## Appendix: Lead resistance and capacitance from the Coulomb blockade of a one-atom contact

### Data and unknowns

A one-atom constriction in an aluminium line is modelled as a coherent scatterer with three spin-degenerate channels, in the normal state and at zero temperature. Its capacitance $C$ and the resistance $R$ of its leads are sought.

All data below are made for the exercise and rounded as readings are. The channel transmissions are $T_1=$ 0.60, $T_2=$ 0.25 and $T_3=$ 0.10, each with standard deviation 0.01. Let $G$ be the differential conductance on the high-voltage plateau, and let $V>0$ be the voltage across the contact itself, without the drop in the leads. The second set of data is the relative suppression

$$y(V)=1-\frac{1}{G}\frac{dI}{dV}.$$

| Reading | $V$ (mV) | $y$ |
|---|---|---|
| 1 | 0.20 | 0.0520 |
| 2 | 0.80 | 0.0110 |
| 3 | 0.40 | 0.0279 |

Each $y$ has standard deviation 0.0003. All errors are taken as independent, and the voltages as free of error. Readings 1 and 2 determine the unknowns, and reading 3 is kept as a check.

### Model

Let $e>0$ be the elementary charge and $R_K=h/e^2$. The transmissions are taken as independent of energy, and the suppression is kept to first order in the environmental impedance $Z$. Under these conditions the result of Golubev and Zaikin and of Levy Yeyati and co-workers reads, at zero temperature,

$$y(V)=2F\int_{eV/\hbar}^{\infty}\frac{d\omega}{\omega}\,\frac{\mathrm{Re}\,Z(\omega)}{R_K},\qquad F=\frac{\sum_n T_n(1-T_n)}{\sum_n T_n}.$$

The Fano factor $F$ is the zero-frequency shot noise of the unperturbed contact divided by its Poisson value.

The leads shunt the capacitance, so $Z=R/(1-i\omega RC)$ for the time dependence $e^{-i\omega t}$, and $\mathrm{Re}\,Z=R/(1+\omega^2R^2C^2)$. With $u=\omega RC$, the integrand $2/[u(1+u^2)]$ is the derivative of $-\ln(1+1/u^2)$. Hence

$$y(V)=A\,\ln\!\left[1+\left(\frac{V_c}{V}\right)^2\right],\qquad A=\frac{FR}{R_K},\qquad V_c=\frac{\hbar}{eRC}.$$

The suppression vanishes as $V\to\infty$, which identifies the plateau $G$ with the unperturbed conductance $(2e^2/h)\sum_nT_n$.

The current follows by integration from $V=0$, where $I=0$. Since

$$\int_0^\infty \ln\!\left(1+\frac{V_c^2}{V^2}\right)dV=\left[V\ln\!\left(1+\frac{V_c^2}{V^2}\right)+2V_c\arctan\frac{V}{V_c}\right]_0^\infty=\pi V_c,$$

the high-voltage current approaches $I=G(V-V_{\rm off})$ with

$$V_{\rm off}=\pi A V_c=\frac{Fe}{2C}.$$

The suppression curve contains $A$ and $V_c$, but not $F$ separately. The transmissions supply $F$, and with it

$$R=\frac{A R_K}{F},\qquad C=\frac{\hbar}{eRV_c}=\frac{Fe}{2\pi A V_c}.$$

### Inversion

Write $x_i=V_c/V_i$. The ratio of the first two readings eliminates $A$:

$$\frac{y_1}{y_2}=\frac{\ln(1+x_1^2)}{\ln(1+x_1^2V_1^2/V_2^2)}.$$

To see that this equation has one solution, define the logarithmic slope

$$s(x)=\frac{d\ln\ln(1+x^2)}{d\ln x}=\frac{2x^2}{(1+x^2)\ln(1+x^2)}.$$

With $w=x^2$,

$$\frac{d\ln s}{d\ln w}=\frac{\ln(1+w)-w}{(1+w)\ln(1+w)}<0,$$

so $s$ decreases with $x$. The logarithmic derivative of the ratio with respect to $x_1$ is $s(x_1)-s(x_2)$, which is negative because $V_1<V_2$ makes $x_1>x_2$. The ratio therefore falls steadily from $(V_2/V_1)^2=$ 16 at small $x_1$ to 1 at large $x_1$. The measured ratio, 4.73, lies between these limits and fixes one root, $x_1=$ 3.34.

It follows that $V_c=x_1V_1=$ 0.667 mV and $A=y_1/\ln(1+x_1^2)=$ 0.02084. The transmissions give $F=$ 0.545. The inferred parameters are

- $R=$ 988 Ω,
- $C=$ 0.999 fF.

The corresponding offset is $V_{\rm off}=$ 0.0437 mV.

If the contact were treated as a tunnel junction, with $F=1$, the same $A$ and $V_c$ would give the resistance $FR=$ 538 Ω and the capacitance $C/F=$ 1.83 fF. The product $RC$ would be unchanged, so the shape of the suppression curve could not reveal the mistake.

### Propagation of errors

Let $s_i=s(x_i)$. For small errors,

$$\delta\ln y_i=\delta\ln A+s_i\,\delta\ln V_c,\qquad i=1,2.$$

Solving this pair for a quantity $Q$ proportional to $A V_c^{\,s}$ near the solution gives

$$\delta\ln Q=\frac{s_2-s}{s_2-s_1}\,\delta\ln y_1+\frac{s-s_1}{s_2-s_1}\,\delta\ln y_2 .$$

The two weights add up to 1. Here $s_1=$ 0.735 and $s_2=$ 1.55.

**Amplitude.** For $A$, $s=0$. The weights are 1.90 and −0.898: one exceeds 1 and the other is negative. The relative standard deviation of $A$ is 2.7 %, and the larger contribution comes from reading 2.

**Offset.** For $AV_c$, and hence for $V_{\rm off}$, $s=1$. Because $s_1<1<s_2$, both weights are positive: 0.677 and 0.323. The relative standard deviation is 0.96 %, smaller than that of $A$. The offset is thus better determined than the amplitude from the same two readings.

**Fano factor.** Differentiation gives

$$\frac{\partial F}{\partial T_n}=\frac{1-2T_n-F}{\sum_m T_m}.$$

Adding the three contributions in quadrature yields a standard deviation of 0.008 for $F$, or 1.5 %.

Since $R\propto A/F$ and $C\propto F/(AV_c)$, and since the errors of $F$ are independent of those of $y_1$ and $y_2$,

$$\left(\frac{\sigma_R}{R}\right)^2=\left(\frac{\sigma_A}{A}\right)^2+\left(\frac{\sigma_F}{F}\right)^2,\qquad
\left(\frac{\sigma_C}{C}\right)^2=\left(\frac{\sigma_{AV_c}}{AV_c}\right)^2+\left(\frac{\sigma_F}{F}\right)^2 .$$

The results with their standard deviations are

- $R=$ 988 ± 30 Ω,
- $C=$ 0.999 ± 0.018 fF,
- $V_{\rm off}=$ 0.0437 ± 0.0004 mV.

The suppression readings contribute more than the transmissions to the error of $R$. For $C$ the order is reversed, so better transmissions would improve the capacitance more than better suppression readings could.

### Check with the third reading

At $V_3$ the inferred parameters predict $y_3=A\ln(1+x_3^2)=$ 0.0277. Its error follows from the general formula with $s=s_3=$ 1.11, which gives a standard deviation of 0.0004. The error of the reading itself is independent of this, so the difference between reading and prediction has standard deviation 0.0005. The actual difference is 0.0002, smaller in magnitude than this standard deviation. The third reading is therefore consistent with the inferred $A$ and $V_c$. It does not test $F$, which enters the curve through $A$ alone.

The relative suppression $y$ is plotted against the contact voltage $V$, with $A=$ 0.02084 and $V_c=$ 0.667 mV held at their inferred values. The curve passes through readings 1 and 2, which determine it, and reading 3 lies almost on it.

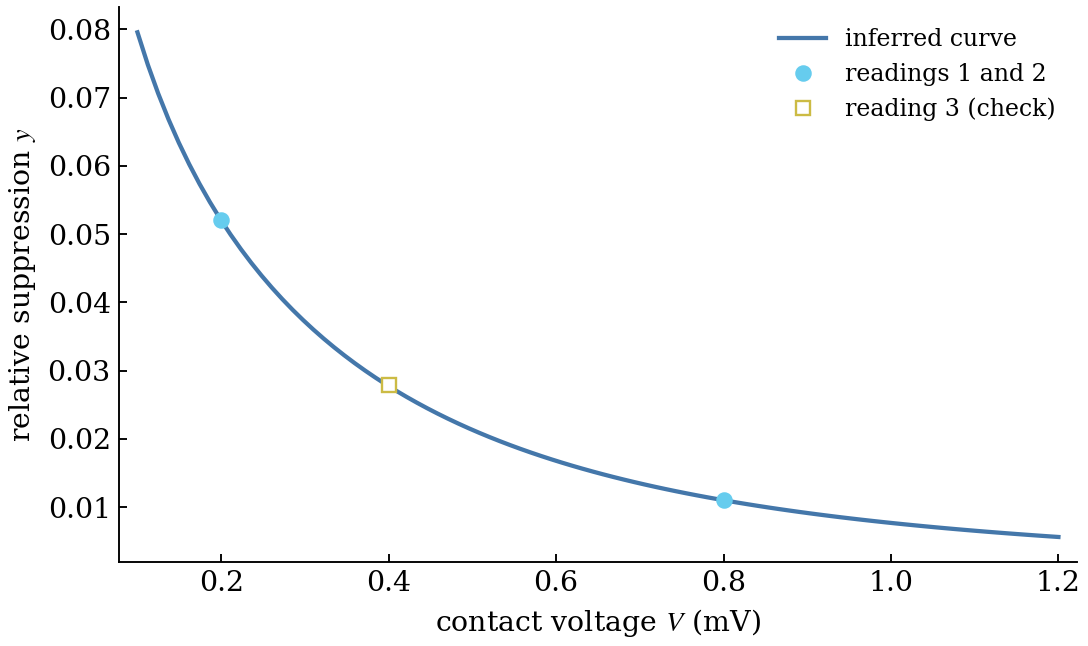

